**Effective deformation potential of piezoelectric scattering in a D3h monolayer**

An in-plane acoustic wave in a piezoelectric monolayer of point group D3h carries a polarisation charge, except in particular directions. The potential of this charge scatters electrons through both in-plane acoustic branches, with strengths that depend on the direction of the wave. The derivation below finds both couplings, sums their rates, and expresses the sum as a single deformation potential.

**1. Premises and conventions**

The monolayer lies in the plane z = 0, between half-spaces of isotropic permittivities ε₁ and ε₂. Their mean is ε = (ε₁ + ε₂)/2, and a suspended layer has ε = ε₀. The x axis lies in a vertical mirror plane of the crystal. The elementary charge is e > 0, and an electron has charge −e.

The strain is u_ij = (∂_i u_j + ∂_j u_i)/2, with i and j running over x and y. The polarisation P is a dipole moment per area, so the piezoelectric coefficient e₁₁ has the unit C/m. It is defined at zero macroscopic field, with the atoms inside the cell relaxed.

The further premises are these:

- The wavelength is large compared with the lattice constant and the layer thickness, so the layer acts as a charged sheet.
- The response is linear in the displacement, and the fields are electrostatic.
- The phonons are those of an elastic sheet with short-range forces.
- The electrons occupy a parabolic, isotropic valley of mass m. They scatter within it with unit overlap of the Bloch factors.
- The density is low: the carriers are nondegenerate, and their own screening is omitted.

**2. The piezoelectric tensor**

Form the combinations

P₊ = P_x + iP_y,  t = u_xx + u_yy,  w = u_xx − u_yy + 2iu_xy.

A rotation by an angle α multiplies P₊ by exp(iα) and w by exp(2iα), and leaves t unchanged. The general linear relation between polarisation and strain is

P₊ = c₁t + c₂w + c₃w*,

with complex coefficients. Let α = 2π/3 and ω₃ = exp(2πi/3). The left side acquires the factor ω₃. The three terms on the right acquire 1, ω₃² and ω₃⁻² = ω₃. Invariance of the crystal under this rotation therefore requires c₁ = c₂ = 0.

The mirror operation y → −y replaces P₊ by P₊* and w by w*, so c₃ is real. Call it e₁₁. Then

P_x = e₁₁(u_xx − u_yy),  P_y = −2e₁₁u_xy.  (1)

The horizontal mirror reverses P_z but leaves the in-plane strain unchanged, so this strain produces no P_z. The same mirror reverses the out-of-plane displacement but leaves P_x and P_y unchanged, so flexural waves do not contribute to (1) in linear order.

**3. The acoustic branches**

The elastic energy per area is quadratic in the strain. Under the threefold rotation t² and |w|² are invariant, whereas w² acquires the factor ω₃⁴ = ω₃ and tw the factor ω₃². The energy is thus

U = ½Bt² + ½G|w|²,  (2)

with two elastic constants B and G.

Take a wave u = a exp(iq·r) with q = q(cos θ, sin θ). For a real amplitude a = (a_x, a_y), replace each derivative by the corresponding component of q. The quadratic form that fixes the restoring force is then

½q²[B(a_x cos θ + a_y sin θ)² + G(a_x² + a_y²)].

Its principal directions are parallel and perpendicular to q. With the areal mass density ρₘ, the sound speeds follow as

v_L² = (B + G)/ρₘ,  v_T² = G/ρₘ.  (3)

The branches are purely longitudinal (L) and purely transverse (T) for every direction θ, with isotropic speeds.

**4. Polarisation charge of each branch**

The piezoelectric charge density is σ = −∇·P, where P is given by (1). In what follows A is the displacement amplitude, and the common factor exp(iq·r) is omitted.

*Longitudinal wave.* With a = A(cos θ, sin θ),

u_xx − u_yy = iqA cos 2θ,  2u_xy = iqA sin 2θ.

Consequently

q·P = iq²A e₁₁(cos θ cos 2θ − sin θ sin 2θ) = iq²A e₁₁ cos 3θ,

and σ = −iq·P gives

σ_L = e₁₁q²A cos 3θ.  (4)

*Transverse wave.* With a = A(−sin θ, cos θ),

u_xx − u_yy = −iqA sin 2θ,  2u_xy = iqA cos 2θ.

Consequently

q·P = −iq²A e₁₁(cos θ sin 2θ + sin θ cos 2θ) = −iq²A e₁₁ sin 3θ,

σ_T = −e₁₁q²A sin 3θ.  (5)

**5. Potential of the charge**

Outside the sheet the potential obeys Laplace's equation and decays as φ exp(−q|z|). The normal displacement field jumps by the total sheet charge σ_tot, so

(ε₁ + ε₂)qφ = σ_tot, or 2εqφ = σ_tot.

The sheet also polarises in the in-plane field −iqφ. Let χ be its sheet susceptibility at fixed strain. The induced polarisation −iqχφ carries the charge −χq²φ, and hence

2εqφ = σ − χq²φ,

φ = σ/[2εq(1 + r₀q)],  r₀ = χ/(2ε).  (6)

The electron energy is V = −eφ. Define

D(q) = D₀/(1 + r₀q),  D₀ = e e₁₁/(2ε).  (7)

Insertion of (4) and (5) into (6) gives

V_L = −D(q) cos 3θ · qA,  V_T = +D(q) sin 3θ · qA.  (8)

Here qA is the strain amplitude: the elongation along q for the longitudinal branch, and the engineering shear for the transverse branch. In the limit r₀q → 0 the coupling constants have the magnitudes D₀|cos 3θ| and D₀|sin 3θ|.

**6. Equality with a constant deformation potential**

For area S, write the displacement operator as

u(r) = Σ √[ħ/(2ρₘSω)] [a_ν(q) b exp(iq·r) + h.c.],

where the sum runs over q and the branches ν = L, T. The vector a_ν(q) is a unit polarisation vector, and b annihilates the phonon. By (8), the squared matrix element for absorption is

|M_ν|² = ħq²C_ν²N_ν/(2ρₘSω_ν),  (9)

with C_L² = D² cos² 3θ and C_T² = D² sin² 3θ. For emission, N_ν is replaced by N_ν + 1.

Compare this with a constant deformation potential Ξ, defined by V = Ξ∇·u. A longitudinal wave has ∇·u = iqA, and a transverse wave has ∇·u = 0. The matrix element is (9) with C_L² = Ξ² and C_T² = 0.

Suppose now that v_L = v_T. Both branches then have the same frequency and the same occupation at each q, and

C_L² + C_T² = D(q)²(cos² 3θ + sin² 3θ) = D(q)².  (10)

The direction θ has dropped out. For r₀q → 0, the summed piezoelectric rate equals the rate of a constant deformation potential

**Ξ = D₀ = e e₁₁/(2ε)**,  (11)

acting on the longitudinal branch. The equality holds separately for each q, for absorption and for emission, and at any temperature.

If a real deformation potential Ξ₁ is also present, the longitudinal coupling is iΞ₁ − D cos 3θ. Its squared modulus is Ξ₁² + D² cos² 3θ. The two mechanisms are a quarter period out of phase, so their squares add without a cross term.

**7. Unequal sound speeds**

Let x = ħω/(k_BT). Absorption and emission together contain the factor

2N + 1 = coth(x/2) = (2/x)(1 + x²/12 + …).

To leading order in x this is 2k_BT/(ħω), and to the same order the phonon energy is dropped from energy conservation. With ω_ν = v_νq, the golden rule gives the transition rate

W(k→k′) = [2πk_BT/(ħρₘS)] Σ_ν (C_ν²/v_ν²) δ(E′ − E).  (12)

Let k have direction β and let χₛ be the scattering angle. Since |k′| = |k| = k, the transferred wave vector k′ − k has

q = 2k sin(χₛ/2),  θ = β + χₛ/2 + π/2.  (13)

Emission reverses q, which leaves cos² 3θ and sin² 3θ unchanged. With η = (v_L/v_T)², the double-angle formulas and (13) give

cos² 3θ + η sin² 3θ = ½(1 + η) + ½(η − 1) cos(6β + 3χₛ).  (14)

The rate at which an electron loses its momentum component along k is Γ = Σ W(1 − cos χₛ), summed over k′. The sum over final states reduces to

(1/S) Σ δ(E′ − E) → [m/(4π²ħ²)] ∫ dχₛ,  0 ≤ χₛ ≤ 2π.

For a constant Ξ on the longitudinal branch, ∫(1 − cos χₛ)dχₛ = 2π, so that

Γ = mk_BT Ξ²/(ħ³ρₘv_L²).  (15)

The piezoelectric rate takes the same form if Ξ² is replaced by

Ξ_eff² = D₀²[½(1 + η)g₀ + ½(η − 1)g₃ cos 6β],  (16)

gₙ = (1/2π) ∫ cos(nχₛ)(1 − cos χₛ)/[1 + 2kr₀ sin(χₛ/2)]² dχₛ.  (17)

The term in sin(3χₛ) sin 6β has vanished here, because the remaining integrand is even about χₛ = π.

*Long waves, kr₀ → 0.* The denominator in (17) becomes 1, so g₀ = 1. The third harmonic is orthogonal to 1 − cos χₛ, so g₃ = 0. Then

Ξ_eff = D₀√[(1 + η)/2].  (18)

The momentum-loss rate is isotropic for unequal speeds too. The third harmonic is also orthogonal to sin χₛ, so scattering produces no mean momentum perpendicular to k. Thus Σ W(k − k′) = Γk, and Γ is the relaxation rate in the linearised Boltzmann equation. For η = 1, equation (18) returns (11).

*Short waves within the sheet model, kr₀ → ∞.* The integrand of (kr₀)²g₀ is bounded by ½ and tends to ½ for 0 < χₛ < 2π. Hence (kr₀)²g₀ → ½ and (kr₀)²g₃ → 0, which gives

Ξ_eff → √[(1 + η)/2] · e e₁₁/(√2 χk).

The permittivity of the surroundings has cancelled, since 2εr₀ = χ.

**8. Numerical illustration: a suspended MoS₂ layer**

Consider a model of suspended monolayer MoS₂ at 300 K and low density. The model assigns to the monolayer the lattice constant of the bulk crystal and the in-plane stiffness of one bulk layer. The compiled values are a = 3.16 Å and c = 12.294 Å (arXiv:1605.07067), and C₁₁ = 238 GPa (Guerrero 2021). The 2H cell contains two layers, so B + G = C₁₁c/2. The atomic masses are 95.95 amu for Mo and 32.06 amu for S.

The remaining parameters are assumed:

- piezoelectric coefficient e₁₁ = 4 × 10⁻¹⁰ C/m
- polarisability length r₀ = 4 nm, for ε = ε₀
- effective mass m = 0.5 mₑ
- speed ratio v_T/v_L = 0.6

*Sheet and phonons.* One MoS₂ unit occupies the area √3a²/2. The areal density is therefore ρₘ = 3.07 × 10⁻⁶ kg/m², and (3) gives v_L = 6900 m/s. The speed ratio gives η = 2.78.

*Carrier.* An electron of energy k_BT has k = √(2mk_BT)/ħ = 0.582 nm⁻¹. The largest transferred wave vector is 2k, for which a longitudinal phonon has x = 0.205. The corresponding correction x²/12 to 2N + 1 is 0.35 %.

*Coupling.* The long-wave constant is

D₀ = e e₁₁/(2ε₀) = 22.6 eV.

For the chosen carrier kr₀ = 2.33, so the denominator in (17) has to be retained. Numerical integration gives g₀ = 0.0467. The directional mean of (16) yields

**Ξ_eff = D₀√[(1 + η)g₀/2] = 6.71 eV.**

This is less than half of D₀. The term in cos 6β changes Ξ_eff² by at most 2.6 % of its directional mean. Equation (15) then gives a mean momentum-loss rate Γ = 1.27 × 10¹³ s⁻¹ for this model layer.

kr₀ is varied in the plot of Ξ_eff/D₀, taken from the directional mean of (16) at fixed η = 2.78, together with the long-wave and short-wave limits of section 7. The full result lies below both limits and approaches each of them only gradually. At the chosen carrier, marked at kr₀ = 2.33, even the lower of the two limits is still clearly too large.

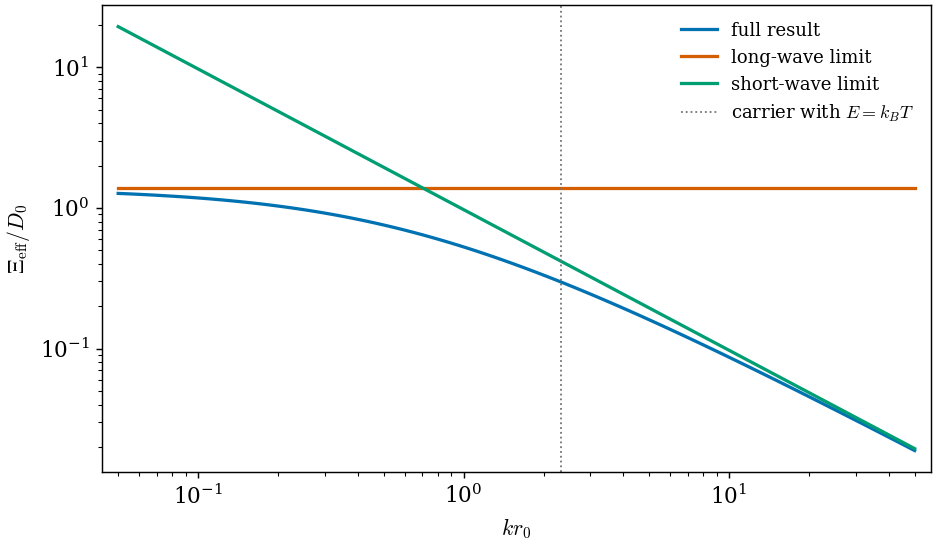

